# Lithium–boron pairs in silicon: the Coulomb association constant

## Problem

Silicon at 300 K contains boron at 2 × 10¹⁵ cm$^{-3}$ and lithium at 10¹⁵ cm$^{-3}$. Every boron atom is a fixed ion B$^-$, and every lithium atom is a mobile ion Li$^+$. The two species attract each other and form neutral pairs, and pairing has reached equilibrium.

**Data and model.**

- The static dielectric constant of silicon is $\varepsilon_r=$ 11.7 (compiled value, Ioffe Institute, 300 K).
- The contact distance, the smallest allowed separation of the two ions, is an assumed parameter, $a=$ 0.25 nm.
- At separations $r\ge a$ the energy of two opposite ions is $U(r)=-q^2/(4\pi\varepsilon r)$, with $\varepsilon=\varepsilon_r\varepsilon_0$ in SI units and $q$ the elementary charge. Screening by holes and by other ions is left out.
- A boron ion binds at most one lithium ion.

**Find**

1. the Coulomb length $R=q^2/(4\pi\varepsilon kT)$ and the separation at which a pair stops being counted as a pair;
2. the association constant $K$, from the full integral and from its limiting form for $R\gg a$;
3. the concentration of pairs, the concentration of charged centres that remain, and the hole concentration;
4. the response of $K$ to the contact distance and to temperature.

Since $a$ is assumed, the values of $K$ and of all pair concentrations below belong to this model.

## Solution, as comments on each step

### Beside "$R=q^2/(4\pi\varepsilon kT)$"

$R$ is the separation at which the attraction has the magnitude $kT$. It turns the Boltzmann factor into a function of one ratio:

$$e^{-U(r)/kT}=e^{R/r}.$$

The two ingredients are

- $q^2/(4\pi\varepsilon)=$ 0.123 eV nm,
- $kT=$ 25.9 meV.

Their quotient is a length, $R=$ 4.76 nm. The ratio that governs the rest of the problem is $b=R/a=$ 19.0, a pure number.

### Beside "the mass-action law holds"

The law follows from counting the states of one boron ion. Draw a sphere of radius $r_c$ around each boron ion, and let the spheres be disjoint. A lithium ion inside a sphere is called bound, and one outside is called free. Free ions are treated as an ideal gas at zero potential energy.

In equilibrium all lithium ions share one chemical potential. Their kinetic factors are the same inside and outside, so the statistical weight of a lithium ion in a volume element $d^3r$ is $\zeta\,e^{-U/kT}d^3r$ with a common constant $\zeta$. Outside the spheres $U=0$, hence $\zeta$ equals the free concentration $n_f$.

A sphere has two kinds of state:

- empty, with weight 1;
- holding one lithium ion, with weight $n_f\int_a^{r_c}4\pi r^2e^{R/r}\,dr$.

The ratio of the two weights is the ratio of paired to unpaired boron. With $P$ the pair concentration, and $N_B$, $N_{Li}$ the total concentrations,

$$\frac{P}{N_B-P}=K\,n_f,\qquad K=4\pi\int_a^{r_c}r^2e^{R/r}\,dr .$$

$K$ is therefore a volume: the geometric volume of the shell between $a$ and $r_c$, with each element multiplied by its Boltzmann factor.

The free ions occupy the volume outside the spheres, so $N_{Li}-P=n_f(1-\varphi)$, where $\varphi$ is the volume fraction of the spheres. With the radius $r_c=R/2$ justified in the next comment,

$$\varphi=N_B\,\frac{4\pi}{3}\left(\frac R2\right)^3=\ 1.13 × 10⁻⁴.$$

Replacing $1-\varphi$ by 1 gives the law in its usual form:

$$\frac{P}{(N_B-P)(N_{Li}-P)}=K .$$

### Beside "the upper limit is $R/2$"

An upper limit is needed because $e^{R/r}>1$. The integral grows at least as fast as $r_c^3/3$ and diverges when $r_c\to\infty$. The divergence counts distant lithium ions that have no particular relation to the boron ion at the centre.

The integrand itself suggests where to stop. Its derivative is

$$\frac{d}{dr}\left(r^2e^{R/r}\right)=(2r-R)\,e^{R/r}.$$

This is negative for $r<R/2$ and positive for $r>R/2$. The weight per unit of separation thus falls from contact to a minimum at $r=R/2$, and rises beyond it because the shells grow. Choosing $r_c=R/2$ separates the close partners from the distant ones at the least populated separation. Here $r_c=$ 2.38 nm, and the energy there is $U(R/2)=-2kT$.

The choice is a convention, so its influence on $K$ has to be checked. Moving the limit from $R/2$ out to $R$ adds

$$4\pi\int_{R/2}^{R}r^2e^{R/r}\,dr=\ 1480\ \text{nm}^3 .$$

This is 0.059 % of the constant found below. Doubling the cutoff radius changes $K$ by less than one part in a thousand in this problem.

### Beside "the integral can be evaluated"

Set $y=R/r$. Then $r^2=R^2/y^2$ and $dr=-R\,dy/y^2$. The limits $r=a$ and $r=R/2$ become $y=b$ and $y=2$, and the minus sign reverses their order:

$$K=4\pi R^3\int_2^{b}\frac{e^y}{y^4}\,dy .$$

Three integrations by parts lower the power of $y$ step by step. With the exponential integral $\mathrm{Ei}$, whose derivative is $e^y/y$,

$$\int\frac{e^y}{y^4}\,dy=\frac16\left[\mathrm{Ei}(y)-e^y\,\frac{y^2+y+2}{y^3}\right].$$

At $y=2$ the fraction $(y^2+y+2)/y^3$ equals 1. The definite integral gives

$$K=\frac{2\pi R^3}{3}\left[\mathrm{Ei}(b)-\mathrm{Ei}(2)+e^2-e^b\,\frac{b^2+b+2}{b^3}\right].$$

The bracket is a pure number, and $R^3=$ 108 nm$^3$ carries the unit. The result is

$$K=\ 2.49 × 10⁶\ \text{nm}^3=\ 2.49 × 10⁻¹⁵\ \text{cm}^3 .$$

### Beside "for $R\gg a$, $K\to(4\pi a^4/R)\,e^{R/a}$"

The factor $a^4/R$ comes from the thickness of the shell that carries the weight. Near contact,

$$\frac Rr\approx\frac Ra-\frac{R}{a^2}(r-a).$$

The Boltzmann factor therefore drops by a factor $e$ over the distance $a^2/R$, here 0.0131 nm. A shell of area $4\pi a^2$ and thickness $a^2/R$ has the volume $4\pi a^4/R$, and the contact value $e^{R/a}$ multiplies it.

This argument becomes a proof after the substitution $y=b-u$ in the integral over $y$:

$$K=\frac{4\pi a^4}{R}\,e^{R/a}\,F(b),\qquad F(b)=\int_0^{b-2}\frac{e^{-u}}{(1-u/b)^4}\,du .$$

What remains is to show that $F(b)\to1$ as $b\to\infty$. Split the range at $u=b/2$.

- For $u\le b/2$ the integrand is at most $16e^{-u}$ and tends to $e^{-u}$ at fixed $u$. By dominated convergence this part tends to $\int_0^\infty e^{-u}du=1$.
- For $u\ge b/2$ the exponential is at most $e^{-b/2}$, the other factor is at most $(b/2)^4$, and the range is shorter than $b/2$. This part is below $(b/2)^5e^{-b/2}$ and tends to zero.

Both the power of $a$ and the factor $4\pi$ in the limiting form are thereby confirmed.

### Beside "much larger than $a$"

The size of $F(b)-1$ tells how much larger $R$ has to be. Expanding $(1-u/b)^{-4}$ in powers of $u/b$ and using $\int_0^\infty u^ne^{-u}du=n!$ gives the asymptotic series

$$F(b)\sim1+\frac4b+\frac{20}{b^2}+\frac{120}{b^3}+\dots,\qquad t_n=\frac{(n+3)!}{6\,b^n}.$$

The first correction is $4a/R$. The ratio $R/a$ is thus to be compared with 4 and not with 1.

For the present $b$ the limiting form gives

$$K_\infty=\frac{4\pi a^4}{R}e^{R/a}=\ 1.92 × 10⁻¹⁵\ \text{cm}^3 .$$

The full integral is larger by the factor $F=$ 1.295. The series through $20/b^2$ accounts for a factor 1.265.

More terms do not improve the result without end. Successive terms have the ratio $t_{n+1}/t_n=(n+4)/b$, which exceeds 1 once $n>b-4$. The series diverges at every finite $b$, and it has to be cut off before its terms begin to grow. The closed form with $\mathrm{Ei}$ needs no such care, so its value of $K$ is used from here on.

### Beside "solve for the pair concentration"

Multiplying out the mass-action law gives a quadratic equation:

$$P^2-SP+N_BN_{Li}=0,\qquad S=N_B+N_{Li}+\frac1K .$$

Each term of $S$ is a concentration, with $1/K=$ 4.02 × 10¹⁴ cm$^{-3}$ and $S=$ 3.40 × 10¹⁵ cm$^{-3}$.

The choice between the two roots follows from signs. The function $f(P)=(N_B-P)(N_{Li}-P)-P/K$ is positive at $P=0$. It is negative at $P=N_{Li}$ and at $P=N_B$, and positive again for large $P$. One root therefore lies between 0 and the smaller total concentration, and the other lies above the larger one. A pair uses up one ion of each kind, so the smaller root applies:

$$P=\frac{S-\sqrt{S^2-4N_BN_{Li}}}{2}=\ 7.56 × 10¹⁴\ \text{cm}^{-3}.$$

This is 75.6 % of the lithium. If the limiting constant $K_\infty$ replaces $K$ in the same formula, the share becomes 71.2 %.

The constant also sets a concentration scale. When lithium is so dilute that $P\ll N_B$, the law reduces to $P/(N_{Li}-P)=KN_B$. Half of the lithium is then paired at $N_B=1/K$.

### Beside "pairing deactivates the dopants"

Two quantities have to be kept apart: the number of charged centres and the number of carriers.

Each pair removes one positive and one negative centre. The charged centres that remain have the concentration

$$N_B+N_{Li}-2P=\ 1.49 × 10¹⁵\ \text{cm}^{-3},$$

compared with 3.00 × 10¹⁵ cm$^{-3}$ without pairing.

For the holes, write charge neutrality with the minority electrons left out. The positive charges are holes and free lithium ions, and the negative charges are unpaired boron ions:

$$p+(N_{Li}-P)=N_B-P\quad\Longrightarrow\quad p=N_B-N_{Li}=\ 1.00 × 10¹⁵\ \text{cm}^{-3}.$$

$P$ cancels. In this model lithium lowers the hole concentration by compensation, and the formation of pairs leaves the hole concentration as it was.

### Beside "take a reasonable contact distance"

The contact distance enters $K$ as the lower limit of the integral. Differentiating $K$ with respect to $a$ gives minus the integrand at $r=a$:

$$\frac{\partial K}{\partial a}=-4\pi a^2e^{R/a},\qquad \frac{\partial\ln K}{\partial\ln a}=-\frac{4\pi a^3e^{R/a}}{K}=-\frac{b}{F(b)} .$$

Here the logarithmic slope is −14.7. To first order, an increase of $a$ by 1 % lowers $K$ by 14.7 %.

For larger changes the full formula has to be evaluated again. The first and last rows use two further assumed contact distances, with all other data unchanged.

| $a$ (nm) | $R/a$ | $K$ (cm$^3$) | $K_\infty$ (cm$^3$) | lithium in pairs (%) |
|---|---|---|---|---|
| 0.20 | 23.8 | 1.12 × 10⁻¹³ | 9.19 × 10⁻¹⁴ | 99.1 |
| 0.25 | 19.0 | 2.49 × 10⁻¹⁵ | 1.92 × 10⁻¹⁵ | 75.6 |
| 0.30 | 15.9 | 2.33 × 10⁻¹⁶ | 1.67 × 10⁻¹⁶ | 28.5 |

Read in the other direction, the strong dependence is useful. A given value of $K$ fixes $a$ closely within this model, because a relative error in $K$ is divided by $b/F$ on its way to $a$.

### Beside "the slope of $\ln K$ gives the binding energy"

The contact energy is $E_a=q^2/(4\pi\varepsilon a)=$ 0.492 eV. The slope of $\ln K$ gives a different energy, because the volume in front of the exponential also depends on temperature.

Keep $\varepsilon$ and $a$ fixed, so that $R\propto1/T$. From $K=4\pi R^3\int_2^{R/a}e^yy^{-4}dy$,

$$\frac{\partial\ln K}{\partial\ln R}=3+\frac{4\pi a^3e^{R/a}}{K}=3+\frac{b}{F(b)}.$$

Using $\partial\ln R/\partial\ln T=-1$ gives

$$E_K\equiv-kT^2\,\frac{\partial\ln K}{\partial T}=kT\left[3+\frac{b}{F(b)}\right]=\ 0.458\ \text{eV}.$$

For large $b$ the series for $F$ yields $b/F=b-4+O(1/b)$, hence $E_K\to E_a-kT$. The limiting form of $K$ gives the same energy directly: its exponential contributes $E_a$, and its factor $1/R\propto T$ contributes $-kT$.

The share of lithium held in pairs falls as the temperature rises, and a smaller contact distance shifts this fall to higher temperatures. The curves show $P/N_{Li}$ from the full $K$ for the contact distances 0.20, 0.25 and 0.30 nm, with $N_B=$ 2 × 10¹⁵ cm$^{-3}$, $N_{Li}=$ 10¹⁵ cm$^{-3}$ and $\varepsilon_r=$ 11.7 held fixed.

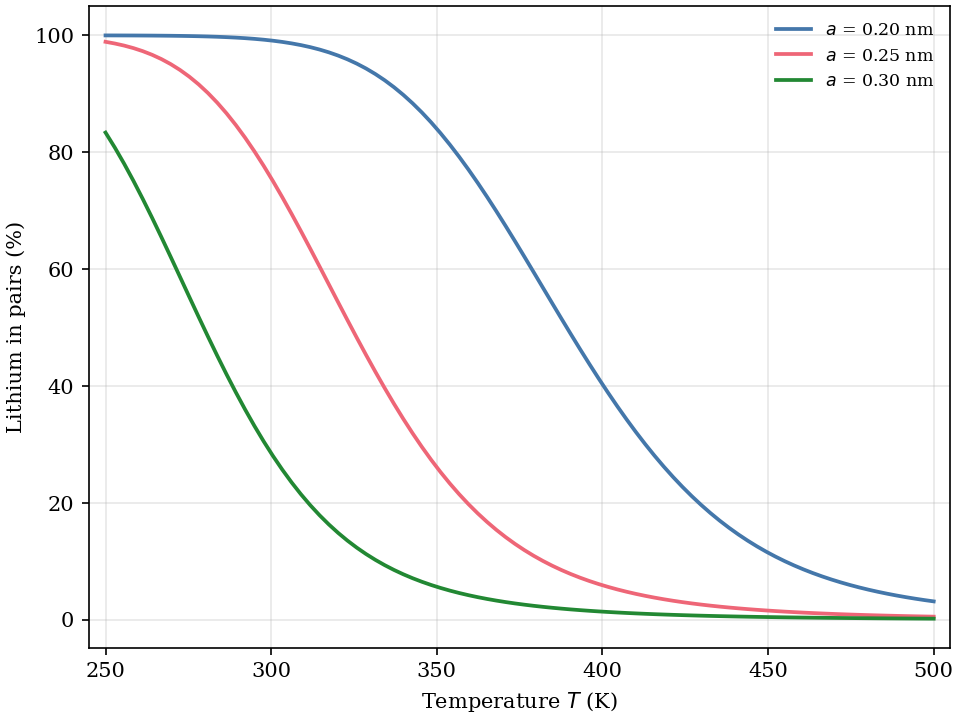

### Beside "integrate over $r$" in a crystal

In a crystal the lithium ion occupies separate sites, and the integral stands for a sum. Let the sites have the concentration $n_s$, with equal energies apart from the Coulomb term, and let $n_f\ll n_s$. A site far from boron is occupied with probability $n_f/n_s$. At the distance $r_j$ from a boron ion this weight is multiplied by $e^{R/r_j}$. The counting of sphere states then gives

$$K_{\text{sites}}=\frac1{n_s}\sum_{r_j\le R/2}e^{R/r_j}.$$

If the sum is restricted to the $Z$ nearest sites at distance $a$, it becomes $(Z/n_s)\,e^{R/a}$. The exponential is the one found before, and the volume $Z/n_s$ takes the place of $4\pi a^4F/R$, which is 0.0134 nm$^3$ here. The continuum formula and the nearest-site formula therefore agree when $Z/n_s$ equals this volume. Otherwise their constants differ by the ratio of the two volumes, at every value of $N_B$ and $N_{Li}$.